\textbf{Question.} A model scanning column operates at $U=30$ kV with spherical aberration coefficient $C_s=5$ mm. Assume a monochromatic point source, a uniformly filled circular aperture of small half-angle $a$, fixed beam current, and no aberrations besides $C_s$ and defocus. Find the widest aperture whose path error spans at most a quarter wavelength. Then predict and calculate how the diffraction radius $r$ and axial current density $J$ respond when, separately,

(a) $C_s$ is halved;

(b) $U$ is raised to 100 kV at fixed $C_s$;

(c) the tolerance is tightened to $\lambda/8$;

(d) the aperture is widened by a factor 1.2, regardless of tolerance.

Refocus for the smallest span each time, and re-optimise the aperture in (a)--(c).

\textbf{Optimum.} For electron mass $m$ and charge $-e$, the wavelength is
\begin{equation}
\lambda=\frac{h}{\sqrt{2meU\,[1+eU/(2mc^2)]}}.
\end{equation}
With $\Delta>0$ denoting underfocus, the path error at angle $\theta$ is
\begin{equation}
W(\theta)=\tfrac14C_s\theta^4-\tfrac12\Delta\,\theta^2 .
\end{equation}
Let $p\lambda$ be its peak-to-valley span inside the aperture. For any $\Delta$,
\begin{equation}
2p\lambda\ge W(0)+W(a)-2W(a/\sqrt2)=\tfrac18C_sa^4 .
\end{equation}
Equality holds at $\Delta=C_sa^2/2$, where $W=p\lambda(t^2-1)$ with $t=2\theta^2/a^2-1$. Define $r$ as the radius of the first dark ring of the unaberrated Airy pattern, with $j_1$ the first positive zero of the Bessel function $J_1$. Then
\begin{equation}\label{eq:probe}
\Delta=2\sqrt{pC_s\lambda},\qquad a=\left(\frac{16p\lambda}{C_s}\right)^{1/4},\qquad r=\frac{j_1\lambda}{2\pi a}=0.61\,\frac{\lambda}{a}.
\end{equation}
For $p=1/4$,
\begin{equation}
\Delta=\sqrt{C_s\lambda},\qquad a=(4\lambda/C_s)^{1/4},\qquad r=0.43\,C_s^{1/4}\lambda^{3/4}.
\end{equation}

At fixed current the central density of the Airy pattern scales as $r^{-2}$, and aberration multiplies it by the Strehl ratio $S$. Since $t$ is uniformly distributed on $[-1,1]$ over the aperture area,
\begin{equation}\label{eq:strehl}
J\propto\frac{S}{r^2},\qquad S=\left|\int_0^1e^{2\pi ipt^2}\,dt\right|^2 .
\end{equation}
To second order in $p$, $\ln S=-\sigma^2$, where $\sigma^2=16\pi^2p^2/45$ is the phase variance. Subscript 0 marks the original setting, for which $\sigma_0^2=0.219$.

\textbf{Predictions by reasoning.}

(a) Weaker aberration admits an aperture wider by $2^{1/4}$ and needs less underfocus. The radius falls by the factor $2^{-1/4}=0.841$. Because $p$ and $S$ are unchanged, $J$ rises by $\sqrt2$.

(b) A shorter wavelength tightens the tolerance and narrows the aperture, but only as $\lambda^{1/4}$, so $r$ still falls. The nonrelativistic scaling $\lambda\propto U^{-1/2}$ gives $r\propto U^{-3/8}$, predicting $r/r_0\approx0.637$ and $J/J_0\approx2.47$. The relativistic factor shortens $\lambda$ further and strengthens both changes.

(c) Halving $p$ narrows the aperture, so $r$ grows by $2^{1/4}=1.19$. The phase variance drops to a quarter, which recovers only part of the loss: $J/J_0\approx2^{-1/2}\exp(3\sigma_0^2/4)=0.834$.

(d) With $g=a/a_0=1.2$, the radius falls as $1/g$, but $p$ grows as $g^4$ and $\sigma^2$ as $g^8$. Hence $J$ falls: $J/J_0\approx g^2\exp[-\sigma_0^2(g^8-1)]=0.698$.

\textbf{Calculation.} The relativistic wavelength is 6.98 pm originally and 3.70 pm in (b). Equations \eqref{eq:probe} and \eqref{eq:strehl}, with the integral evaluated numerically, give:

\begin{center}
\begin{tabular}{lccccccc}
Case & $p$ & $\Delta$ (nm) & $a$ (mrad) & $r$ (nm) & $r/r_0$ & $S$ & $J/J_0$\\
\hline
original & $1/4$ & 187 & 8.64 & 0.492 & 1 & 0.800 & 1\\
(a) & $1/4$ & 132 & 10.3 & 0.414 & 0.841 & 0.800 & 1.41\\
(b) & $1/4$ & 136 & 7.38 & 0.306 & 0.621 & 0.800 & 2.59\\
(c) & $1/8$ & 132 & 7.27 & 0.586 & 1.19 & 0.946 & 0.836\\
(d) & 0.518 & 269 & 10.4 & 0.410 & 0.833 & 0.367 & 0.660
\end{tabular}
\end{center}

Every predicted sign is confirmed. Both the narrower aperture (c) and the wider aperture (d) lower $J$ below its quarter-wave value. In (d) the smaller diffraction radius comes with a loss of 34\% in axial current density.

How close does the quarter-wave aperture come to giving the highest axial current density? The plot shows $J/J_0$ against $g=a/a_0$ at $U=30$ kV and $C_s=5$ mm, refocused for the smallest span at each aperture, together with the second-order estimate and the factor $g^2$ from diffraction alone. The falling Strehl ratio turns the curve over just beyond the quarter-wave aperture, at $g\approx1.02$ in the second-order estimate, so cases (c) and (d) lie on opposite sides of the maximum.

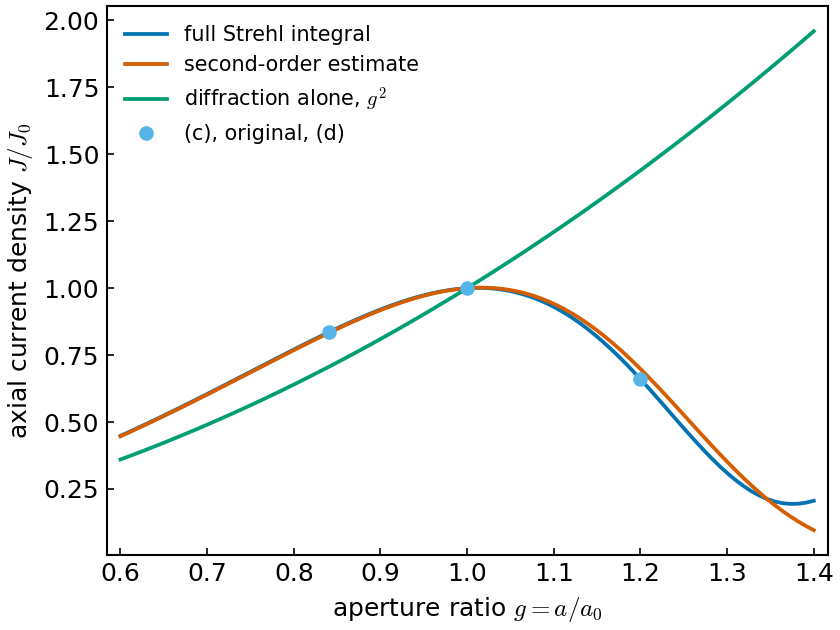

